# Valley-repopulation softening of a shear modulus and its quenching at high frequency

A shear strain of suitable symmetry splits the conduction valleys of a many-valley semiconductor. Electrons that move into the lowered valleys reduce the free energy, and so the shear modulus. Under a homogeneous strain the reduction needs time, because it needs scattering between valleys. The derivation below gives the static softening, its frequency dependence and the condition on the wavevector, and then evaluates a model of heavily doped n-type silicon.

## 1. Premises and conventions

1. The crystal is cubic, with $\nu$ equivalent valleys. The electron density $n$ per undeformed volume is fixed.
2. Strain $\varepsilon_{ab}$ is the symmetric tensor strain. It shifts valley $i$, whose axis is the unit vector $\hat{\mathbf n}_i$, rigidly by
$$E_i=\Xi_d\,\mathrm{Tr}\,\varepsilon+\Xi_u\,\hat{\mathbf n}_i\cdot\varepsilon\cdot\hat{\mathbf n}_i .$$
Changes of effective mass and shifts of second order in strain are left out of the model.
3. The temperature $T$ is fixed. The quantity $D=(\partial n/\partial\mu)_T$ is taken at zero strain and counts all valleys and both spins. Each valley contributes $D/\nu$.
4. Free energies are per undeformed volume and are expanded to second order in strain.
5. Oscillating quantities vary as $e^{-i\omega t}$.

All strains used below are traceless, so $\Xi_d$ drops out.

## 2. Free energy gained by repopulation

Let $\delta n_i$ be the change of electron density in valley $i$. Within one valley the chemical potential rises by $\delta n_i/(D/\nu)$, to first order. The electronic free energy is therefore

$$F_{\rm el}=F_0+\sum_i\left[\mu\,\delta n_i+\frac{\nu}{2D}\,\delta n_i^2+\left(\frac n\nu+\delta n_i\right)E_i\right].$$

Fixed density means $\sum_i\delta n_i=0$, which removes the term in $\mu$. In every case treated here $\sum_iE_i=0$, which removes the term in $n/\nu$. Minimising the rest with a Lagrange multiplier $\lambda$ gives

$$\frac{\nu}{D}\,\delta n_i+E_i=\lambda .$$

Summing over the valleys yields $\lambda=0$, so that

$$\delta n_i^{\rm eq}=-\frac D\nu E_i,\qquad \delta F_{\rm el}=-\frac{D}{2\nu}\sum_iE_i^2. \tag{1}$$

The second expression follows by inserting the first: the quadratic term contributes $+\frac{D}{2\nu}\sum_i E_i^2$ and the linear term contributes $-\frac D\nu\sum_i E_i^2$.

## 3. Static softening

### Six Δ valleys, tetragonal shear

The valleys lie along $\pm x,\pm y,\pm z$. Take a diagonal strain $(e_1,e_2,e_3)$ with $e_1+e_2+e_3=0$. Squaring this condition gives

$$e_1e_2+e_2e_3+e_3e_1=-\tfrac12(e_1^2+e_2^2+e_3^2).$$

The lattice energy becomes

$$U=\frac{C_{11}}2\sum_a e_a^2+C_{12}(e_1e_2+e_2e_3+e_3e_1)=C'\sum_a e_a^2,\qquad C'=\frac{C_{11}-C_{12}}2 .$$

Both valleys on axis $a$ shift by $\Xi_ue_a$. Hence $\sum_iE_i^2=2\,\Xi_u^2\sum_ae_a^2$. Equation (1) with $\nu=6$ gives

$$\delta F_{\rm el}=-\frac{\Xi_u^2D}{6}\sum_ae_a^2 .$$

Comparison with $U$ gives the static softening:

$$\boxed{\;\delta C'=\delta\,\frac{C_{11}-C_{12}}2=-\frac{\Xi_u^2}{6}\,\frac{\partial n}{\partial\mu}\;} \tag{2}$$

A strain with $\varepsilon_{xy}$ as its one independent component has $\varepsilon_{aa}=0$. It does not shift the Δ valleys, so in this model they leave $C_{44}$ unchanged.

### Four L valleys, trigonal shear

The axes are $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$, each divided by $\sqrt3$. Apply the engineering shear $\gamma=2\varepsilon_{xy}$, for which $U=\frac12C_{44}\gamma^2$. The shifts are

$$E_i=\Xi_u\gamma\,\hat n_{ix}\hat n_{iy}=\pm\tfrac13\,\Xi_u\gamma ,$$

with two valleys of each sign. Thus $\sum_iE_i^2=\frac49\Xi_u^2\gamma^2$. Equation (1) with $\nu=4$ gives $\delta F_{\rm el}=-\frac1{18}\Xi_u^2D\gamma^2$, and therefore

$$\boxed{\;\delta C_{44}=-\frac{\Xi_u^2}{9}\,\frac{\partial n}{\partial\mu}\;} \tag{3}$$

A traceless diagonal strain gives $\hat{\mathbf n}_i\cdot\varepsilon\cdot\hat{\mathbf n}_i=\frac13\mathrm{Tr}\,\varepsilon=0$. The L valleys therefore leave $C'$ unchanged in this model.

## 4. One relaxation time for tetragonal shear

Now let a homogeneous tetragonal shear oscillate. Assume that each Δ valley has its own quasi-Fermi level at the lattice temperature. Define the departure from equilibrium

$$y_i=\delta n_i+\frac D6E_i .$$

The quasi-Fermi level of valley $i$ is then $\mu+6y_i/D$. The net transfer between two valleys vanishes when their levels agree. To first order it is proportional to the difference of the levels, and so to $y_i-y_j$.

Cubic symmetry allows two rate coefficients: $w_g$ between opposite valleys, and $w_f$ between valleys on different axes. The balance is

$$\frac{d\,\delta n_i}{dt}=-w_g(y_i-y_{\bar i})-w_f\sum_{j\neq i,\bar i}(y_i-y_j),$$

where $\bar i$ is opposite to $i$. Tetragonal shear shifts opposite valleys equally, so a response driven by it has $y_i=y_{\bar i}$, and the term in $w_g$ vanishes. Since $\sum_jy_j=0$, the four valleys on the other axes satisfy $\sum_{j\neq i,\bar i}y_j=-2y_i$. The last sum is $4y_i+2y_i=6y_i$, and

$$\frac{d\,\delta n_i}{dt}=-\frac{1}{\tau}\left(\delta n_i-\delta n_i^{\rm eq}\right),\qquad \frac1\tau=6w_f. \tag{4}$$

The time $\tau$ is thus an intervalley time. Collisions within a valley conserve $\delta n_i$ and do not enter it.

## 5. The dynamic modulus

For $e^{-i\omega t}$, equation (4) reads $-i\omega\tau\,\delta n_i=-\delta n_i+\delta n_i^{\rm eq}$. Hence

$$\delta n_i=\frac{\delta n_i^{\rm eq}}{1-i\omega\tau}. \tag{5}$$

To turn populations into a modulus, write the strain as $e_a=\eta\,d_a$ with fixed real numbers $d_a$ and $\sum_ad_a=0$. Let $S=\sum_ad_a^2$. The lattice stress conjugate to $\eta$ is $\partial U/\partial\eta=2C'S\eta$. The electronic stress is the population change times the derivative of the valley energy:

$$P_{\rm el}=\sum_i\delta n_i\frac{\partial E_i}{\partial\eta}
=-\frac{1}{1-i\omega\tau}\,\frac D6\,\Xi_u^2\,(2S)\,\eta .$$

Dividing by $2S\eta$ gives

$$\boxed{\;\delta C'(\omega)=-\frac{M}{1-i\omega\tau},\qquad M=\frac{\Xi_u^2}{6}\frac{\partial n}{\partial\mu}\;} \tag{6}$$

Its real and imaginary parts are

$$\mathrm{Re}\,\delta C'=-\frac{M}{1+\omega^2\tau^2},\qquad
\mathrm{Im}\,\delta C'=-\frac{M\,\omega\tau}{1+\omega^2\tau^2}.$$

For $\omega\tau\to0$ the static result (2) returns. For $\omega\tau\to\infty$ the softening vanishes, because the populations cannot follow the strain.

For a strain amplitude $\eta_0$, the mean absorbed power density is $-\omega S\,\eta_0^2\,\mathrm{Im}\,\delta C'$. With the sign convention used here a negative imaginary part is therefore a loss. Its magnitude peaks at $\omega\tau=1$.

## 6. What a small wavevector means

A wave with wavevector $q$ also moves electrons between regions of opposite strain. A simple kinetic model shows when this matters. Its further premises are:

- The valleys are spherical, and the electrons are strongly degenerate with Fermi speed $v_F$.
- Every collision relaxes the distribution towards the common local equilibrium with one time $\tau$.
- The wave carries pure tetragonal shear. A wave along $[110]$ polarised along $[1\bar10]$ does so.

Write the distribution in valley $i$ as $f_0+(-f_0')\varphi_i$, where $f_0'$ is the derivative with respect to energy. The linearised Boltzmann equation is

$$(-i\omega+i\mathbf q\cdot\mathbf v)\varphi_i+i\mathbf q\cdot\mathbf v\,E_i=-\frac{\varphi_i+E_i}{\tau}.$$

The second term on the left is the force from the gradient of $E_i$. Solving for $\varphi_i$,

$$\varphi_i=-E_i\,\frac{1+i\mathbf q\cdot\mathbf v\tau}{1-i\omega\tau+i\mathbf q\cdot\mathbf v\tau}
=-E_i\left[1+\frac{i\omega\tau}{1-i\omega\tau+i\mathbf q\cdot\mathbf v\tau}\right].$$

Because $\sum_iE_i=0$ and the valleys are spherical and identical, the total density does not change. No net charge and no electric field arise, and the common chemical potential stays fixed.

Set $a=1-i\omega\tau$ and $s=qv_F\tau$. Averaging over directions, with $u$ the cosine of the angle between $\mathbf q$ and $\mathbf v$, gives $\delta n_i=R\,\delta n_i^{\rm eq}$ with

$$R=1+\frac{i\omega\tau}{2}\int_{-1}^{1}\frac{du}{a+isu}
=1+\frac{i\omega\tau}{s}\arctan\frac sa . \tag{7}$$

The factor $R$ replaces $1/(1-i\omega\tau)$ in equation (6). For small $s$,

$$R=\frac1{1-i\omega\tau}-\frac{i\omega\tau\,s^2}{3(1-i\omega\tau)^3}+\dots$$

The homogeneous factor is thus the limit $q\to0$ at fixed $\omega$ and $\tau$.

The clean limit $\tau\to\infty$ depends on the ratio $k=qv_F/\omega$. Equation (7) then becomes

$$R\to1-\frac12\int_{-1}^{1}\frac{du}{1-ku+i0^+}.$$

For $k<1$ this gives

$$R\to1-\frac{\operatorname{artanh}k}{k},$$

which tends to $-k^2/3$ and so vanishes as $k\to0$. For $k>1$ the integrand has a pole, and

$$R\to1-\frac1{2k}\ln\frac{k+1}{k-1}+\frac{i\pi}{2k},$$

which tends to 1 as $k\to\infty$.

Clean non-adiabatic quenching therefore requires both $\omega\tau\gg1$ and $qv_F\ll\omega$. A sound wave $\omega=cq$ has $k=v_F/c$. If $c\ll v_F$, it keeps the static softening in the clean limit: electrons reach equilibrium by travelling along the wave instead of changing valley.

## 7. Illustration: n-type silicon under tetragonal shear

Consider a homogeneous shear, $q=0$, at $T=$ 300 K and $n=$ 10²⁰ cm$^{-3}$. The model has six parabolic Δ valleys. Its assumed parameters are a density-of-states mass per valley of 0.33 electron masses, $\Xi_u=$ 9 eV and $\tau=$ 0.1 ps.

**Density response.** With the normalised Fermi–Dirac integrals

$$\mathcal F_j(x)=\frac1{\Gamma(j+1)}\int_0^\infty\frac{t^j\,dt}{1+e^{t-x}}\quad(j>-1),\qquad \mathcal F_{1/2}'=\mathcal F_{-1/2},$$

and $x=\mu/k_BT$ measured from the valley minimum,

$$n=6N_1\mathcal F_{1/2}(x),\qquad N_1=2\left(\frac{m_dk_BT}{2\pi\hbar^2}\right)^{3/2},\qquad
\frac{\partial n}{\partial\mu}=\frac{6N_1}{k_BT}\mathcal F_{-1/2}(x).$$

The effective density of states per valley, with both spins, is $N_1=$ 4.76 × 10¹⁸ cm$^{-3}$. Solving the first equation gives $x=$ 2.44. The density response is then $\partial n/\partial\mu=$ 1.81 × 10²¹ eV$^{-1}$ cm$^{-3}$.

**Static softening.** Equation (2) gives $\delta C'=$ −3.92 GPa. The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) give $C'=$ 50.9 GPa, taken here as the modulus without repopulation. The model thus lowers $C'$ by 7.71 % to 46.9 GPa.

**Frequency dependence.** Equation (6), with $\omega=2\pi f$, gives:

| $f$ (THz) | $\omega\tau$ | Re $\delta C'$ (GPa) | Im $\delta C'$ (GPa) | Re $C'$ (GPa) |
|---|---|---|---|---|
| 0.1 | 0.0628 | −3.91 | −0.245 | 46.9 |
| 1 | 0.628 | −2.81 | −1.77 | 48.0 |
| 5 | 3.14 | −0.361 | −1.13 | 50.5 |

At 5 THz the real softening is 9.20 % of its static value. The modulus has moved back towards the value without repopulation, as equation (6) requires for a homogeneous shear that outpaces intervalley scattering.

The real softening fades as the frequency rises and has dropped to half its static value at $\omega\tau=1$, here $f=$ 1.59 THz, where the imaginary part is largest in magnitude. The curves show both parts of $\delta C'$ from equation (6) against $f$ for $q=0$, with $T=$ 300 K, $n=$ 10²⁰ cm$^{-3}$, a density-of-states mass per valley of 0.33 electron masses, $\Xi_u=$ 9 eV and $\tau=$ 0.1 ps held fixed.

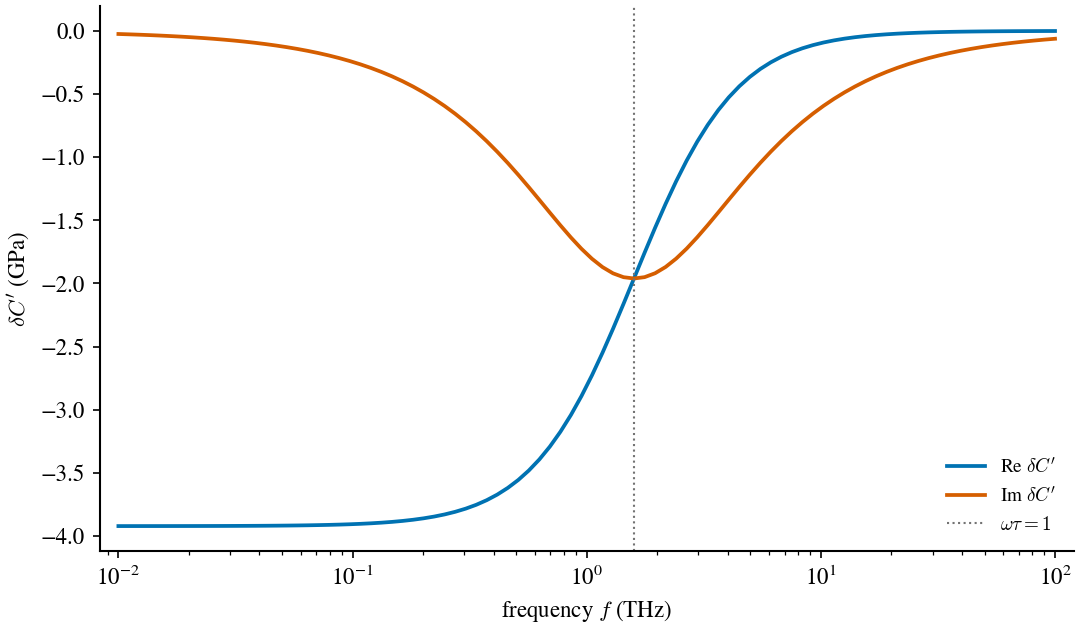

